Question: Which error should I reduce first for 42 nm lines?

I print lines of nominal width 42 nm with ArF immersion exposure. For dose E and defocus z I model the linewidth as

w = w₀ − [a ln(E/E₀) + b z²],

where w₀ is the nominal width and E₀ the dose that gives it at best focus, z = 0. The coefficients are assumed: a = 30 nm and b = 0.001 nm⁻¹. A line passes if its width is within D = 10 % of nominal, so the process window is |a ln(E/E₀) + b z²| ≤ D.

Dose and focus errors are random, independent and normally distributed. The standard deviation is σz = 25 nm for focus and σy = 0.03 for ln E. Mean focus is at z = 0, and I may choose the mean of ln E freely. As a figure of merit I use k, the size in standard deviations of the largest error ellipse that fits in the window.

What happens to k if I change one thing at a time?

1. σz falls to 20 nm.
2. σy falls to 0.024.
3. The tolerance tightens to 8 %.
4. σz falls much further, to 8 nm and then to 4 nm.
5. The mean of ln E is locked at ln E₀.

I would like to see the sign and rough size of each effect before the full calculation.

Answer

The first four answers follow from one curve: the tallest ellipse that fits in the window for a given width in focus. The fifth needs a second curve, with the centre held at E₀.

THE ELLIPSE THAT FITS

Measure dose on the logarithmic scale. Let EL be the full height of the ellipse in ln E, and DOF its full width in z. Two lengths describe the window:

EL₀ = 2D/a, its height at best focus,
DOFmax = 2√(2D/b), the longest horizontal segment inside it that is centred at z = 0.

In your model EL₀ = 0.280 and DOFmax = 183 nm.

Now scale the axes with x = 2z/DOFmax and u = a ln(E/E₀)/D. The window becomes

−1 − 2x² ≤ u ≤ 1 − 2x².

Write q = DOF/DOFmax and p = EL/EL₀. An ellipse centred at x = 0, u = u₀ is then x = q sin θ, u = u₀ + p cos θ.

Its lowest point, u₀ − p, lies at x = 0 and must not be below −1. Away from x = 0 the lower half of the ellipse rises while the lower boundary falls, so this one condition secures the bottom. The top has most room when u₀ is as low as allowed, u₀ = p − 1. The top then fits if

p(1 + cos θ) ≤ 2 − 2q² sin² θ.

Put v = 1 + cos θ, which runs from 1 to 2 on the upper half. Since sin² θ = v(2 − v), the condition reads

p ≤ 2/v + 2q²v − 4q² = 4q(1 − q) + 2(1 − qv)²/v.

For 1/2 ≤ q ≤ 1 the square vanishes at v = 1/q, which is inside the range. For q ≤ 1/2 the right-hand side falls with v throughout the range, so its minimum is at v = 2, where it equals 1. Hence the tallest ellipse has

EL/EL₀ = 1 for q ≤ 1/2,
EL/EL₀ = 4q(1 − q) for 1/2 ≤ q ≤ 1.

Its centre is at u₀ = p − 1. On the second branch this means ln(E/E₀) = −(D/a)(2q − 1)², a dose below E₀.

The area is proportional to qp. It rises up to q = 1/2 and then follows 4q²(1 − q), whose derivative 4q(2 − 3q) vanishes at q = 2/3. The largest ellipse therefore has DOF = 2 DOFmax/3 and EL = 8 EL₀/9.

FROM THE ELLIPSE TO k

Your error ellipse has DOF = 2kσz and EL = 2kσy. Express the two window lengths in standard deviations:

F = DOFmax/(2σz), G = EL₀/(2σy).

Then q = k/F and p = k/G. Setting k/G = 4(k/F)(1 − k/F) on the second branch, and k/G = 1 on the first, gives

k = F − F²/(4G) if F ≤ 2G,
k = G if F ≥ 2G.

For independent normal errors, the probability of falling outside the ellipse is exp(−k²/2). Since the ellipse lies inside the window, this is an upper bound on the fraction of failing exposures.

Your starting point has F = 3.67 and G = 4.67, so the first line applies:

k = 2.95, q = 0.804, p = 0.631, failing fraction at most 0.0130.

The best mean dose is 5.03 % below E₀.

HOW STRONGLY k RESPONDS

On the branch F ≤ 2G we have q = 1 − F/(4G). Differentiating k gives the fractional change of k per small fractional change of each quantity:

reduction of σz: 2 − 1/q, here 0.756
reduction of σy: 1/q − 1, here 0.244
increase of D: 1/(2q), here 0.622

The third follows from the first two because F grows as √D and G as D: half the first plus the second is 1/(2q).

The first two are equal at q = 2/3, the ellipse of largest area. There a small fractional gain in width costs the same fraction of height. If q is above 2/3, a small fractional reduction of the focus error helps more; between 1/2 and 2/3, the dose error is the better target. You are above 2/3, so focus comes first.

For a finite change I use these numbers as exponents, held at their starting values, to make the estimate. The formula for k then gives the result.

CHANGE 1: FOCUS ERROR DOWN TO 20 nm

Reasoning. The ellipse becomes narrower in focus, which leaves room to enlarge it, so k rises. The estimated factor is (25/20) to the power 0.756, a gain of 18.4 %. This is too high: as F grows, q falls, and the exponent 2 − 1/q falls with it.

Calculation. F becomes 4.58 and G stays. The result is k = 3.46, a gain of 17.4 %.

CHANGE 2: DOSE ERROR DOWN TO 0.024

Reasoning. This is the same fractional reduction, one fifth, but with the smaller exponent. k rises by less than in change 1. The estimate is 5.60 %, again too high, because q now rises and 1/q − 1 falls.

Calculation. G becomes 5.83 and F stays. The result is k = 3.09, a gain of 4.89 %.

The preference for focus is not permanent. With your original dose error, q reaches 2/3 when F = 4G/3, that is at σz = 14.7 nm. Below that value, the next small fractional improvement is worth more in dose.

CHANGE 3: TOLERANCE DOWN TO 8 %

Reasoning. The window shrinks in both directions, so k falls. Its width scales as √D and its height as D, and the exponent 1/(2q) lies between those two powers. The estimated loss is 13.0 %. This is slightly too small, because q falls as D falls and the exponent grows.

Calculation. The term F²/(4G) equals aσy/(2bσz²) and does not contain D. So F alone needs to be rescaled in the first term, while the subtracted term stays at 0.720. The result is k = 2.56, a loss of 13.1 %.

CHANGE 4: FOCUS ERROR DOWN TO 8 nm, THEN 4 nm

Reasoning. Better focus lets the ellipse grow until its height fills the window at z = 0, where EL = EL₀. At the start EL/EL₀ is 0.631, and σy is unchanged, so k can rise by at most the factor 1/p = 1.58. Beyond that point a smaller focus error has no effect on k.

Calculation. The limit is reached at F = 2G, which means σz = DOFmax/(4G) = 9.82 nm. Both proposed values are below it. At 8 nm, k = G = 4.67, a gain of 58.4 % over the start. The further step to 4 nm changes k by zero. From here, k responds to σy and D through G = D/(aσy), so halving the dose error would at first raise k again.

How far can better focus alone raise k? The plot shows k against σz for σy = 0.03 and σy = 0.024, with the nominal width at 42 nm, the tolerance at 10 %, a and b unchanged, and the mean dose free. Each curve climbs as σz falls and then goes flat; the smaller dose error adds little to k at σz = 25 nm but clearly raises the plateau.

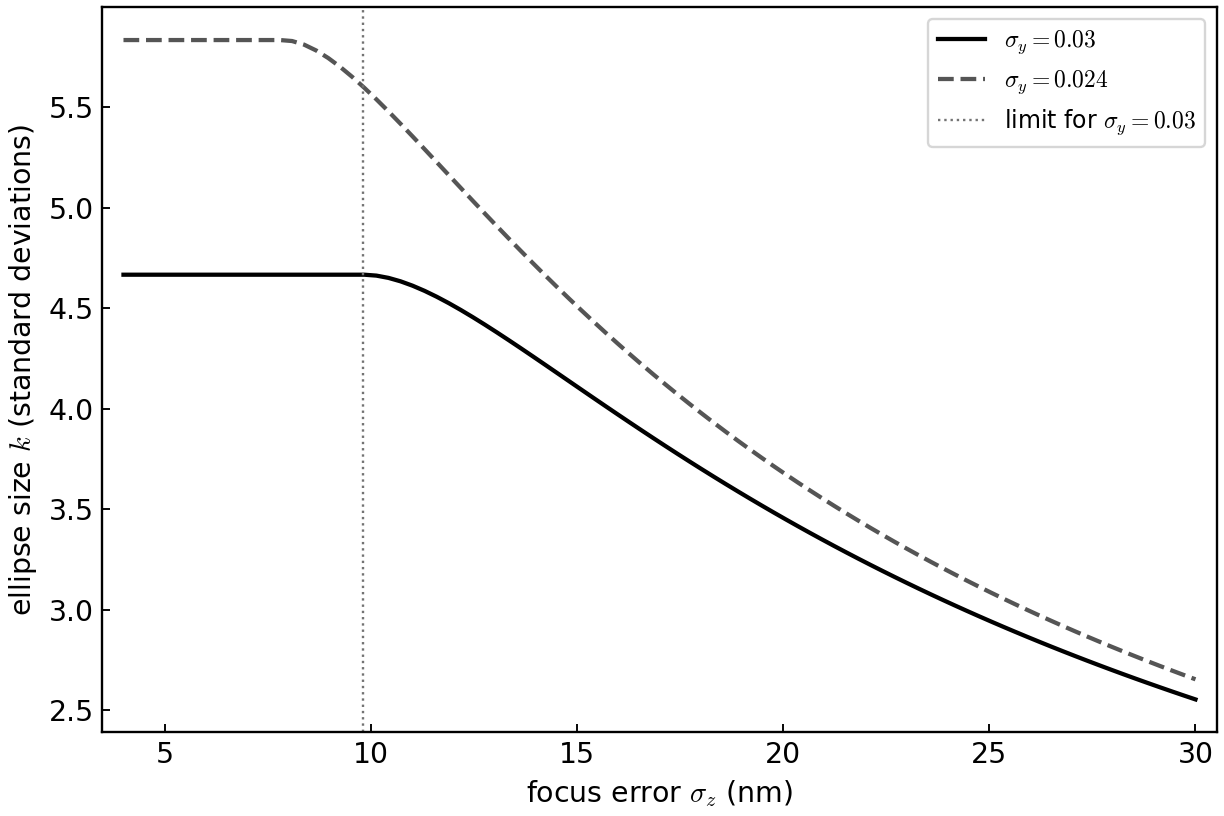

CHANGE 5: MEAN DOSE LOCKED AT E₀

Reasoning. The best centre lies below E₀, because the window bends towards lower dose as defocus grows. Moving the centre up pushes the ellipse against the upper boundary, so k falls. The size can be bounded at once. With u₀ = 0, the ends of the ellipse sit at u = 0, x = ±q, and they fit if 2q² ≤ 1. So q can be at most 1/√2, down from 0.804. As F is unchanged, k falls in the same proportion as q, by at least 12.0 %.

Calculation. The upper boundary now requires p cos θ + 2q² sin² θ ≤ 1. The left-hand side is largest at cos θ = p/(4q²), provided that this is at most 1, and the condition becomes

p² = 8q²(1 − 2q²)

for the ellipse that just fits. With p = k/G and q = k/F,

k = F √(1/2 − F²/(16G²)).

This gives k = 2.49, a loss of 15.5 %. Here cos θ = 0.289 at the contact point and p = 0.534, so the contact is on the ellipse and the bottom boundary is respected.

SUMMARY

Each line gives k and the upper bound on the failing fraction.

Start: k = 2.95, bound 0.0130
1. Focus error 20 nm: k = 3.46, bound 0.00254
2. Dose error 0.024: k = 3.09, bound 0.00844
3. Tolerance 8 %: k = 2.56, bound 0.0378
4. Focus error 8 nm or 4 nm: k = 4.67, bound 1.87 × 10⁻⁵
5. Mean dose locked: k = 2.49, bound 0.0450

So for your model: keep the mean dose free, and reduce the focus error first. Once σz reaches 14.7 nm, turn to the dose error; below 9.82 nm, further focus improvement leaves k where it is. These numbers belong to the assumed a and b. The order of priorities depends on them through q alone, as long as the window is parabolic and the errors are independent and normal.